# Heat loss and resistivity of an inner-ring Siemens rod from its current and voltage

The current and voltage of a growing polysilicon rod carry two pieces of information: their product gives the heat loss and their ratio the resistivity. A second run without neighbours then splits the heat loss into radiation and convection. This page works through that inference and its errors.

## The problem

A model rod stands in the inner ring of a Siemens reactor. Its neighbours halve its net radiation loss, compared with an isolated rod at the same surface temperature. A second run uses such an isolated rod. Direct current flows in both runs, and voltage taps enclose a straight section of length $L=$ 2 m.

The readings below were made for this exercise and rounded as data are. $R$ is the rod radius, $I$ the current and $V$ the voltage between the taps.

| $R$ (mm) | $I$, inner (A) | $V$, inner (V) | $I$, isolated (A) | $V$, isolated (V) |
|---|---|---|---|---|
| 20 | 742 | 37.3 | 935 | 48.3 |
| 30 | 1345 | 30.9 | 1745 | 39.0 |
| 40 | 2100 | 26.4 | 2650 | 34.1 |
| 60 | 3810 | 21.7 | 4920 | 27.6 |

The relative standard errors of a single reading are $s_I=$ 1 %, $s_V=$ 0.8 % and $s_R=$ 1 %. All reading errors are independent with zero mean, and the radius is measured afresh in each run. Errors are carried to first order throughout.

**Find** the resistivity $\rho$, the radiative loss $q_r$ of the isolated rod per surface area, and the convective loss $q_c$ per surface area, each with its standard error. Then set the current and voltage of the inner rod at a radius of 75 mm.

The premises are:

- Resistivity and current density are uniform in the rod.
- Each reading is taken in a steady state, and all Joule heat of the section leaves through its lateral surface.
- Surface temperature, $q_r$ and $q_c$ stay fixed as the rod grows. Both runs share them, and they share $\rho$.

## Forward model

Let $q$ be the total heat loss per surface area and $E=V/L$ the field. The current density is $I/(\pi R^2)$, so the Joule heat per length is

$$\int_0^R \rho\left(\frac{I}{\pi R^2}\right)^2 2\pi r\,dr=\frac{\rho I^2}{\pi R^2}.$$

It equals the surface loss per length, $2\pi Rq$. Solving for $I$, and using $E=\rho I/(\pi R^2)$, gives

$$I=\pi R^{3/2}\sqrt{\frac{2q}{\rho}},\qquad E=\sqrt{\frac{2q\rho}{R}}.$$

At fixed $q$ and $\rho$ the current rises as $R^{3/2}$ and the voltage of the section falls as $R^{-1/2}$.

The two runs differ in $q$:

$$q_{\rm in}=\tfrac12 q_r+q_c,\qquad q_{\rm iso}=q_r+q_c.$$

## Step 1: check the exponents

Before inferring $q$ and $\rho$, test whether the data follow the two power laws. Put $x_k=\ln(R_k/R_1)$ and $w_k=x_k-\bar x$, where $\bar x$ is the mean of the $x_k$. The least-squares slopes in logarithmic form are

$$p_I=\frac{\sum_k w_k\ln(I_k/I_1)}{\sum_k w_k^2},\qquad p_V=\frac{\sum_k w_k\ln(V_k/V_1)}{\sum_k w_k^2}.$$

Let $\delta_I,\delta_V,\delta_R$ be the relative errors of one set of readings. If the power laws hold, the scatter of $\ln I_k$ about its line is $\delta_I-\tfrac32\delta_R$, and that of $\ln V_k$ is $\delta_V+\tfrac12\delta_R$. The standard errors of the slopes follow:

$$u(p_I)=\sqrt{\frac{s_I^2+\frac94 s_R^2}{\sum_k w_k^2}},\qquad u(p_V)=\sqrt{\frac{s_V^2+\frac14 s_R^2}{\sum_k w_k^2}}.$$

| | Inner | Isolated | Law | Standard error |
|---|---|---|---|---|
| $p_I$ | 1.493 | 1.508 | 3/2 | 0.022 |
| $p_V$ | -0.497 | -0.507 | −1/2 | 0.012 |

All four slopes agree with the law within one standard error. The data are therefore consistent with fixed surface conditions during growth.

## Step 2: heat loss and resistivity

Multiplying and dividing the two forward formulas isolates the unknowns:

$$q=\frac{IV}{2\pi RL},\qquad \rho=\frac{\pi R^2V}{IL}.$$

Each row of the data gives one estimate of both.

| $R$ (mm) | $q_{\rm in}$ (kW/m²) | $\rho$, inner (mΩ cm) | $q_{\rm iso}$ (kW/m²) | $\rho$, isolated (mΩ cm) |
|---|---|---|---|---|
| 20 | 110.1 | 3.16 | 179.7 | 3.25 |
| 30 | 110.2 | 3.25 | 180.5 | 3.16 |
| 40 | 110.3 | 3.16 | 179.8 | 3.23 |
| 60 | 109.7 | 3.22 | 180.1 | 3.17 |

To combine the rows of one run, collect $\ln q$ and $\ln\rho$ of row $k$ (as logarithms of numerical values in fixed units) in a vector $y_k$. Its error has the same covariance matrix $C$ in every row. Generalised least squares minimises

$$\sum_k (y_k-m)^{T}C^{-1}(y_k-m).$$

Setting the gradient with respect to $m$ to zero gives $C^{-1}\sum_k(y_k-m)=0$, so $m$ is the plain mean of the $y_k$. The least-squares values of each run are thus the geometric means of its columns:

- inner rod: $q_{\rm in}=$ 110.1 kW/m² and $\rho_{\rm in}=$ 3.20 mΩ cm
- isolated rod: $q_{\rm iso}=$ 180.0 kW/m² and $\rho_{\rm iso}=$ 3.20 mΩ cm

## Step 3: errors of $q$ and $\rho$

Differentiating the logarithms of the two inversion formulas gives, for one row,

$$\delta\ln q=\delta_I+\delta_V-\delta_R,\qquad \delta\ln\rho=-\delta_I+\delta_V+2\delta_R.$$

Averaging over $n=4$ independent rows divides variances and covariances by $n$. The relative standard errors $u_q$ and $u_\rho$ of one run therefore obey

$$u_q^2=\frac{s_I^2+s_V^2+s_R^2}{n},\qquad u_\rho^2=\frac{s_I^2+s_V^2+4s_R^2}{n},$$

$$\mathrm{cov}(\ln q,\ln\rho)=\frac{-s_I^2+s_V^2-2s_R^2}{n}.$$

The readings give $u_q=$ 0.81 % and $u_\rho=$ 1.2 %. The radius enters $\rho$ squared, which is why its variance counts four times in $u_\rho^2$.

The premise of a common resistivity can now be tested. The logarithms of the two values of $\rho$ differ by 0.20 %, and the standard error of this difference is $\sqrt2\,u_\rho=$ 1.7 %. The values agree within it, so we combine them as $\rho=\sqrt{\rho_{\rm in}\rho_{\rm iso}}$, with relative standard error $u_\rho/\sqrt2$.

## Step 4: separate radiation from convection

The two equations for $q_{\rm in}$ and $q_{\rm iso}$ are linear in $q_r$ and $q_c$. Their solution is

$$q_r=2(q_{\rm iso}-q_{\rm in}),\qquad q_c=2q_{\rm in}-q_{\rm iso}.$$

The runs have independent errors, $u_qq_{\rm in}$ and $u_qq_{\rm iso}$, so

$$u(q_r)=2u_q\sqrt{q_{\rm iso}^2+q_{\rm in}^2},\qquad u(q_c)=u_q\sqrt{4q_{\rm in}^2+q_{\rm iso}^2}.$$

| Parameter | Inferred value | Standard error |
|---|---|---|
| $\rho$ (mΩ cm) | 3.20 | 0.027 |
| $q_r$ (kW/m²) | 139.9 | 3.4 |
| $q_c$ (kW/m²) | 40.1 | 2.3 |

Subtraction amplifies relative errors. The relative error is 2.5 % for $q_r$ and 5.8 % for $q_c$, against 0.81 % for each measured total. For $q_c$ the reason is visible in the formulas: the square root exceeds $2q_{\rm in}$, while $q_c$ itself is smaller than $2q_{\rm in}$.

The result also shows what halved radiation does to the total loss:

$$\frac{q_{\rm in}}{q_{\rm iso}}=\frac12\left(1+\frac{q_c}{q_r+q_c}\right).$$

The inferred ratio is 0.611. It lies above one half because the convective loss is the same in both runs. At equal radius and resistivity, current and voltage both scale with the square root of this ratio, 0.782.

## Step 5: errors that averaging leaves in place

**A common radius error.** Suppose the gauge reads every radius too large by a factor $1+\epsilon$ in both runs. Both values of $q$ are then divided by $1+\epsilon$. So are $q_r$ and $q_c$, since they are linear in the totals. Their relative errors are not amplified, but they do not shrink with $n$ either. The resistivity is multiplied by $(1+\epsilon)^2$.

**An error in the shading factor.** Replace the premised one half by a factor $g$, so that $q_{\rm in}=gq_r+q_c$. Then

$$q_r=\frac{q_{\rm iso}-q_{\rm in}}{1-g},\qquad q_c=\frac{q_{\rm in}-g\,q_{\rm iso}}{1-g}.$$

With the data held fixed, the derivatives at $g=\tfrac12$ are

$$\frac{\partial q_r}{\partial g}=2q_r,\qquad \frac{\partial q_c}{\partial g}=-2q_r.$$

To first order, raising $g$ by 0.02 lowers the inferred $q_c$ by 5.6 kW/m². This exceeds the standard error of $q_c$ from the readings.

Step 5 is illustrated here for the shading factor: the inferred $q_r$ and $q_c$ are plotted against $g$, with the measured totals held at $q_{\rm in}=$ 110.1 kW/m² and $q_{\rm iso}=$ 180.0 kW/m². As $g$ rises, $q_r$ grows and $q_c$ falls by the same amount, because their sum stays equal to $q_{\rm iso}$.

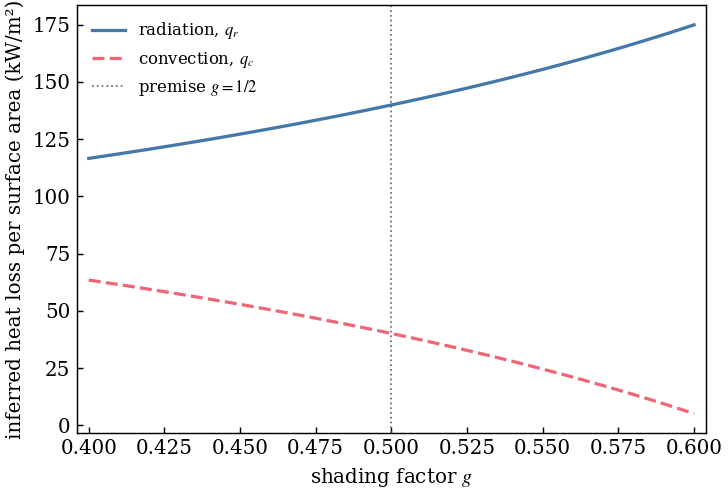

## Step 6: set the next point of the programme

Insert $q_{\rm in}$ and $\rho_{\rm in}$ from the inner run into the forward model at $R_*=$ 75 mm, taken as a set value without error:

$$I_*=\pi R_*^{3/2}\sqrt{\frac{2q_{\rm in}}{\rho_{\rm in}}},\qquad V_*=L\sqrt{\frac{2q_{\rm in}\rho_{\rm in}}{R_*}}.$$

Because $\ln I_*$ contains $\tfrac12(\ln q_{\rm in}-\ln\rho_{\rm in})$, and $\ln V_*$ contains half the sum, the covariance from Step 3 must be kept. The relative standard errors become

$$u(I_*)=\sqrt{\frac{s_I^2+\frac94s_R^2}{n}},\qquad u(V_*)=\sqrt{\frac{s_V^2+\frac14s_R^2}{n}}.$$

The settings for the inner rod are

- $I_*=$ 5360 A, with a relative standard error of 0.90 %
- $V_*=$ 19.4 V across the section, with a relative standard error of 0.47 %

Dropping the covariance would give 0.72 % for the current, which is too small: the errors of $q$ and $\rho$ are anticorrelated here, and the current depends on the ratio $q/\rho$.